# Collapse and revival of the condensate phase: one change at a time

I prepare a trapped Bose condensate with a well-defined phase at $t=0$ and follow the amplitude $\langle a(t)\rangle$ of the condensate mode. I describe it by three quantities: the collapse time $t_c$, the revival time $t_r$, and the height $B$ of the first revival relative to the initial amplitude.

**Question.** For a Thomas–Fermi cloud in a harmonic trap, in which direction and by how much do $t_c$, $t_r$ and $B$ move if I

1. double the atom number,
2. double the scattering length,
3. double the trap frequency,
4. halve the number spread,
5. steepen the wall of the trap, or
6. freeze the shape of the cloud?

## Premises

The gas is at zero temperature, the trap is static, and no atoms enter or leave during the evolution. Each change is made before the state is prepared. For each atom number $n$ I keep one state $|n\rangle$, the ground state, with energy $E(n)$. The condensate operator acts as $a|n\rangle=\sqrt n\,|n-1\rangle$, so that $\hat n=a^\dagger a$. Phases refer to an ideal reference whose own phase does not spread.

The initial state is $\sum_n c_n|n\rangle$, with an integer mean number $N$ and a standard deviation $\sigma$, which I call the number spread. I define the addition energy $\mu(n)=E(n+1)-E(n)$ and write plain $\mu$ for $\mu(N)$. Each component acquires the factor $e^{-iE(n)t/\hbar}$, and $a$ connects neighbouring components, so

$$\langle a(t)\rangle=\sum_n\sqrt{n+1}\;c_n^*c_{n+1}\,e^{-i\mu(n)t/\hbar}.\tag{1}$$

I define the contrast as

$$C(t)=\left|\frac{\langle a(t)\rangle}{\langle a(0)\rangle}\right|=\Big|\sum_n w_n\,e^{-i\mu(n)t/\hbar}\Big|,\tag{2}$$

where the weights $w_n\propto\sqrt{n+1}\,c_n^*c_{n+1}$ sum to one. A constant added to $\mu(n)$ multiplies the sum by a phase factor and drops out of $C$. The contrast is therefore set by the variation of $\mu(n)$ across the occupied numbers.

## Constant interaction

I start with $H=\tfrac U2\,\hat n(\hat n-1)$ and $U>0$, for which $\mu(n)=Un$. A coherent state has $c_n=e^{-|\alpha|^2/2}\alpha^n/\sqrt{n!}$ and hence $\sqrt{n+1}\,c_{n+1}=\alpha c_n$. Its weights are the Poisson probabilities $w_n=e^{-N}N^n/n!$, with $N=|\alpha|^2$ and $\sigma=\sqrt N$. Equation (1) becomes an exponential series, which sums to

$$\langle a(t)\rangle=\alpha\exp\!\left[|\alpha|^2\left(e^{-iUt/\hbar}-1\right)\right],\qquad C(t)=\exp\!\left[-2N\sin^2\frac{Ut}{2\hbar}\right].\tag{3}$$

If I put $t=x\hbar/(U\sqrt N)$ and let $N$ grow at fixed $x$, the exponent of $C$ tends to $-x^2/2$. The collapse is then Gaussian:

$$C(t)=e^{-t^2/2t_c^2},\qquad t_c=\frac{\hbar}{U\sqrt N}.$$

This fixes my convention: $t_c$ is the time at which the Gaussian has fallen to $e^{-1/2}$. At $t_r=h/U$ every phase $Unt/\hbar$ is a multiple of $2\pi$, and the amplitude returns to $\alpha$. For constant $U$ the revival height is $B=1$.

## An addition energy that is not linear

To cover a cloud that swells as atoms are added, I take $\mu(n)=\mu\,(n/N)^\gamma$ with $0<\gamma\le1$. With $\delta=n-N$, the Taylor expansion reads

$$\mu(n)=\mu+U\delta-\frac{(1-\gamma)U}{2N}\,\delta^2+\dots,\qquad U=\frac{d\mu}{dN}=\frac{\gamma\mu}{N}.\tag{4}$$

I write $\sigma=s\sqrt N$ and take the limit of large $N$ at fixed $s$. I require the weights to tend to a Gaussian of unit variance in $z=\delta/\sigma$. For the coherent state, which has $s=1$, the central limit theorem ensures this.

The term of order $\delta^k$ in (4) contributes a phase of order $(Ut/\hbar)\,\sigma^k/N^{k-1}$. At times of order $\hbar/(U\sigma)$ this is $(\sigma/N)^{k-1}$, which vanishes in the limit for $k\ge2$. The remaining phase is $zU\sigma t/\hbar$, and its Gaussian average gives $C=e^{-t^2/2t_c^2}$ with $t_c=\hbar/(U\sigma)$. Thus $d\mu/dN$ takes the place of the interaction constant, and the number spread takes the place of $\sqrt N$.

At $t_r=h/U$ the linear term gives the phase $2\pi\delta$, which drops out because $\delta$ is an integer. The term of order $k$ is now of order $s^kN^{1-k/2}$. It vanishes in the limit for $k\ge3$, but the quadratic term stays finite and I have to keep it. Near the revival I put $t=t_r+y\,t_c$. Up to a constant and multiples of $2\pi$, the phase tends to $yz+bz^2/2$, with

$$b=-2\pi(1-\gamma)s^2.$$

The sum (2) becomes a Gaussian integral,

$$C=\left|\int\frac{dz}{\sqrt{2\pi}}\,e^{-(1+ib)z^2/2-iyz}\right|=(1+b^2)^{-1/4}\exp\!\left[-\frac{y^2}{2(1+b^2)}\right].$$

The revival is centred on $t_r$ and is wider than the initial collapse by the factor $\sqrt{1+b^2}$. My three working formulas are

$$t_c=\frac{\hbar}{U\sigma},\qquad t_r=\frac hU,\qquad B=\left[1+4\pi^2(1-\gamma)^2s^4\right]^{-1/4}.\tag{5}$$

The slope of $\mu(n)$ enters the two times, and its curvature lowers the revival.

## The Thomas–Fermi cloud

The atoms have mass $m$ and a repulsive contact interaction of strength $g=4\pi\hbar^2a_s/m$, where $a_s$ is the scattering length. I adopt the mean-field description in the Thomas–Fermi approximation, which drops the kinetic energy, and I use its chemical potential at $n$ atoms as the addition energy $\mu(n)$. In a three-dimensional trap $V=\kappa r^q$, the density is $\rho=(\mu-V)/g$ out to the radius $R$ at which $\kappa R^q=\mu$, and zero beyond. Integration gives

$$N=\frac{4\pi\mu R^3}{g}\int_0^1(1-u^q)\,u^2\,du=\frac{q}{q+3}\,\frac{\mu\mathcal V}{g},\qquad\mathcal V=\frac{4\pi}{3}R^3.\tag{6}$$

Since $\mathcal V\propto\mu^{3/q}$, a fixed trap has $\mu\propto(gN)^\gamma$ with $\gamma=q/(q+3)$. Combining (6) with (4), I find

$$U=\frac{\gamma\mu}{N}=\frac{g}{\mathcal V}.\tag{7}$$

To predict the response of $U$, I therefore ask what happens to the coupling and to the volume of the cloud.

The harmonic trap has $q=2$ and $\kappa=m\omega^2/2$. With $\ell=\sqrt{\hbar/m\omega}$, equation (6) gives

$$\mu=\frac{\hbar\omega}{2}\left(\frac{15Na_s}{\ell}\right)^{2/5},\qquad U=\frac{2\mu}{5N},\qquad\mathcal V\propto\left(\frac{Na_s}{\omega^2}\right)^{3/5},\tag{8}$$

where the proportionality holds at fixed mass.

**Baseline.** I take a model of a Rb-87 cloud with $m$ = 87 amu and an assumed scattering length $a_s$ = 5 nm, so all the numbers below belong to this model. The trap frequency is $\omega/2\pi$ = 100 Hz, and the state is coherent with $N$ = 10000. From (8), $\mu/h$ = 685 Hz and $U/h$ = 0.0274 Hz. Equation (5) then gives $t_c$ = 58.0 ms and $t_r$ = 36.5 s. With $\gamma=2/5$ and $s=1$ I have $b=-6\pi/5$, so the revival reaches $B$ = 0.506 and is 3.90 times as wide as the collapse.

## Change 1: twice the atom number

**Reasoning.** Two effects compete. The number spread grows by $2^{1/2}$, which at fixed $U$ would shorten the collapse. The cloud also swells, by $2^{3/5}$ in volume, and by (7) this lowers $U$ by the same factor. Since $3/5$ exceeds $1/2$, the swelling wins and the product $U\sigma$ falls by the factor $2^{-1/10}$. I predict a slower collapse, with $t_c$ multiplied by $2^{1/10}$.

The revival time does not contain the spread, so it responds to the full drop in $U$ and is multiplied by $2^{3/5}$. The state is still coherent and the trap still harmonic, so $s$, $\gamma$ and therefore $B$ stay as they were.

**Calculation.** At $2N$, equation (8) gives $\mu/h$ = 904 Hz and $U/h$ = 0.0181 Hz: the chemical potential has risen while its slope has fallen. I obtain $t_c$ = 62.2 ms, an increase of 7.2%, and $t_r$ = 55.3 s, an increase of 52%. Holding $U$ fixed would have predicted a decrease of $t_c$ by 29%, which has the wrong sign.

## Change 2: twice the scattering length

**Reasoning.** The coupling $g$ doubles, but the stronger repulsion expands the volume by $2^{3/5}$ and offsets part of the increase. By (7), $U$ is multiplied by $2/2^{3/5}=2^{2/5}$. The number distribution is untouched, so I predict that both times shrink by the factor $2^{-2/5}$.

Every $\mu(n)$ is multiplied by the same factor, and (2) contains it through the product $\mu(n)t$. The whole curve $C(t)$ is therefore compressed along the time axis, and the height of the revival is unchanged. This last argument holds at finite $N$ as well.

**Calculation.** With $2a_s$ in (8) I find $\mu/h$ = 904 Hz. This equals the value in change 1, because $\mu$ depends on the product $Na_s$. The slope is different, $U/h$ = 0.0362 Hz, and gives $t_c$ = 44.0 ms and $t_r$ = 27.6 s. Both times fall by 24%. Changes 1 and 2 thus produce the same chemical potential and the same radius, yet they move the times in opposite directions.

## Change 3: twice the trap frequency

**Reasoning.** Here $g$ and $\sigma$ are both fixed, so nothing competes with the compression of the cloud. The volume scales as $\omega^{-6/5}$, and $U$ is multiplied by $2^{6/5}$. I predict that both times shrink by the factor $2^{-6/5}$, to less than half. As in change 2, all addition energies scale together and $B$ stays the same.

**Calculation.** The oscillator length becomes $\ell/\sqrt2$, and (8) gives $\mu/h$ = 1570 Hz and $U/h$ = 0.0630 Hz. The times are $t_c$ = 25.3 ms and $t_r$ = 15.9 s, a fall of 56%. Since $U\propto(a_s\omega^3)^{2/5}$ at fixed $N$, doubling the trap frequency has the same effect on $C(t)$ as multiplying the scattering length by 8.

## Change 4: half the number spread

**Reasoning.** I keep the cloud and replace the coherent state by a number-squeezed state with $s=1/2$. The function $\mu(n)$ is unchanged, so $U$ and $t_r$ are unchanged. The occupied numbers span half the range of addition energies, so I predict that $t_c$ doubles.

The narrower distribution also samples less of the curvature of $\mu(n)$. The quadratic phase scales as $s^2$, so $b$ drops to a quarter of its value, $-3\pi/10$, and the revival must rise.

**Calculation.** I choose real amplitudes $c_n=\sqrt{p_n}$, with normalised probabilities $p_n\propto e^{-\delta^2/2\sigma^2}$. The weights follow from

$$\sqrt{p_np_{n+1}}\propto\exp\!\left[-\frac{(\delta+1/2)^2}{2\sigma^2}-\frac{1}{8\sigma^2}\right].$$

This is a Gaussian of the same width, displaced by half an atom. The displacement in $z$ and the relative variation of $\sqrt{n+1}$ across the width both vanish at large $N$, so (5) applies.

With $\sigma$ = 50 I get $t_c$ = 116 ms, while $t_r$ remains 36.5 s. The revival height rises from 0.506 to 0.853. Summing (1) at $t=0$ gives $\langle a(0)\rangle/\sqrt N$ = 0.99997, so the squeezing lowers the initial amplitude by less than one part in a thousand.

## Change 5: a steeper wall

**Reasoning.** I raise the exponent $q$ and adjust $\kappa$ so that $\mu$ keeps its baseline value at the same $N$. The central density $\mu/g$ is then fixed. By (6), the mean density $N/\mathcal V$ is $\gamma$ times the central density. A steeper wall makes the profile flatter, so the same atoms fit into a smaller volume and $U$ rises.

I predict that both times are multiplied by $2/(5\gamma)$. For a cubic trap, $q=3$ and $\gamma=1/2$, the factor is $4/5$. For a box, the limit $q\to\infty$ with $\gamma=1$, it is $2/5$. As $\gamma$ approaches 1 the addition energy becomes linear, so the revival must rise.

**Calculation.** For the cubic trap I solve (6) for the volume and find $U/h$ = 0.0343 Hz from (7). This gives $t_c$ = 46.4 ms and $t_r$ = 29.2 s, and $b=-\pi$ gives $B$ = 0.551. For the box I find $U/h$ = 0.0685 Hz, $t_c$ = 23.2 ms and $t_r$ = 14.6 s. The volume of the box does not depend on $n$, so $\mu(n)=Un$, equation (3) applies and $B=1$.

The wall also decides the sign in change 1. In a fixed trap $U\propto N^{\gamma-1}$, so a coherent state has

$$t_c\propto N^{1/2-\gamma}=N^{(3-q)/(2q+6)}.$$

Adding atoms slows the collapse for $q<3$, leaves $t_c$ unchanged for $q=3$, and speeds the collapse up for $q>3$. The box recovers the law $t_c\propto N^{-1/2}$ of constant $U$.

## Change 6: a frozen shape

**Reasoning.** I return to the harmonic trap and alter the premise that each $|n\rangle$ is a ground state. Instead I put all atoms, whatever their number, into the one orbital $\varphi$ with $|\varphi|^2=\rho/N$, where $\rho$ is the baseline density.

By the variational principle, the mean-field energy in this orbital lies at or above the Thomas–Fermi minimum for every $n$, and the two coincide at $n=N$. A curve that touches another from above has at least as large a second derivative at the point of contact. That second derivative is $d\mu/dN$, so I predict that freezing the shape cannot lengthen either time. The frozen energy is quadratic in $n$, so I also predict a complete revival.

**Calculation.** In a fixed orbital the Hamiltonian is a term linear in $\hat n$, which drops out of $C$, plus $\tfrac12U_f\,\hat n(\hat n-1)$, where

$$U_f=g\int|\varphi|^4\,d^3r=\frac{\mu}{N}\,\frac{\int_0^1(1-u^2)^2u^2\,du}{\int_0^1(1-u^2)\,u^2\,du}=\frac{4\mu}{7N}.$$

The ratio to the baseline slope is $U_f/U=10/7$, so both times are multiplied by $7/10$. I obtain $U_f/h$ = 0.0392 Hz, $t_c$ = 40.6 ms and $t_r$ = 25.5 s, with $B=1$ from (3). Letting the cloud adjust its shape to the atom number thus delays the collapse and lowers the revival.

## Check against the unexpanded sum

The formulas (5) rest on the limit of large $N$. To test them at the atom numbers used here, I evaluate (2) with the full function $\mu(n)$ of each case. I use the Poisson weights for the coherent states and the weights of change 4 for the squeezed state. At $t_r$ I subtract $2\pi\delta$ from each phase, which leaves the sum unchanged. At both times the terms then vary slowly from one $n$ to the next, and I evaluate the sum as an integral over $n$, with Stirling's series for $n!$, covering five standard deviations on either side of the mean. At the predicted $t_c$ the sum should give $e^{-1/2}$ = 0.6065, and at the predicted $t_r$ it should give $B$.

| Case | $t_c$ / baseline | $t_r$ / baseline | $C(t_c)$, integral | $C(t_r)$, integral | $B$ from (5) |
|---|---|---|---|---|---|
| Baseline | 1 | 1 | 0.6065 | 0.506 | 0.506 |
| Twice $N$ | 1.07 | 1.52 | 0.6065 | 0.506 | 0.506 |
| Twice $a_s$ | 0.758 | 0.758 | 0.6065 | 0.506 | 0.506 |
| Twice $\omega$ | 0.435 | 0.435 | 0.6065 | 0.506 | 0.506 |
| Half $\sigma$ | 2 | 1 | 0.6065 | 0.853 | 0.853 |
| Cubic trap | 0.800 | 0.800 | 0.6065 | 0.551 | 0.551 |
| Box | 0.400 | 0.400 | 0.6065 | 1.000 | 1 |
| Frozen shape | 0.700 | 0.700 | 0.6065 | 1.000 | 1 |

In every row both integrals agree with the predictions to within one part in a thousand.

The pattern of the table follows from (5), which gives $t_r/t_c=2\pi\sigma$. Changes 2, 3, 5 and 6 leave the spread alone, so they move the two times together and keep their ratio at 628. Changes 1 and 4 alter the spread and so alter the ratio. The height $B$ responds to $\gamma$ and $s$, and is unaffected by the size of $U$. Of the six changes, halving the number spread is the one that both lengthens the collapse time and raises the revival.

Compared with the complete revival of the box or the frozen cloud, which repeats the shape of the initial collapse, a curved $\mu(n)$ gives a lower and wider peak. I plot the large-$N$ contrast against $(t-t_r)/t_c$, using each case's own $t_r$ and $t_c$, so that changes 1, 2 and 3 all fall on the baseline curve. The peak narrows as it rises from 0.506 at the baseline to 0.551 in the cubic trap and to 0.853 with half the number spread.

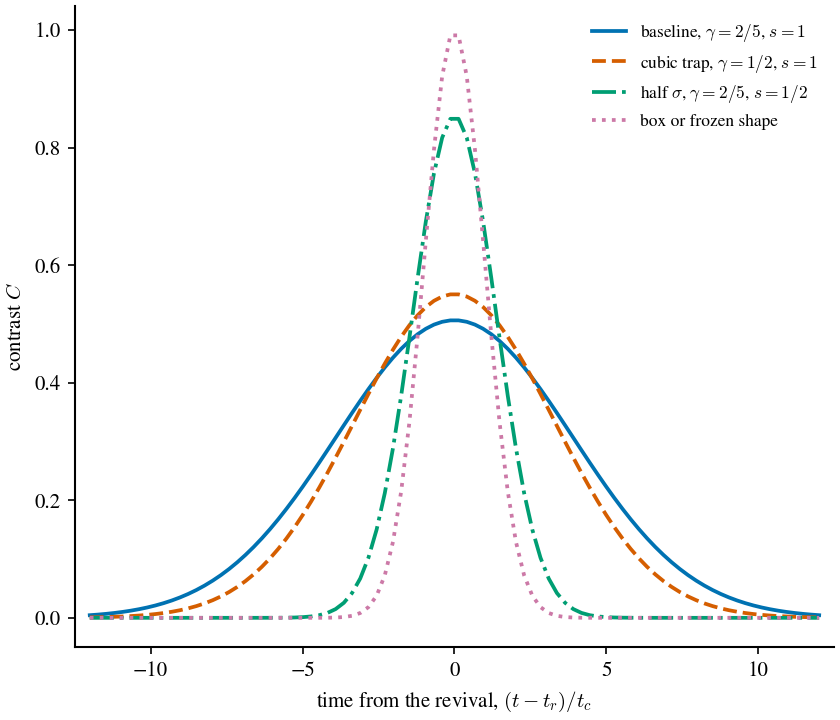

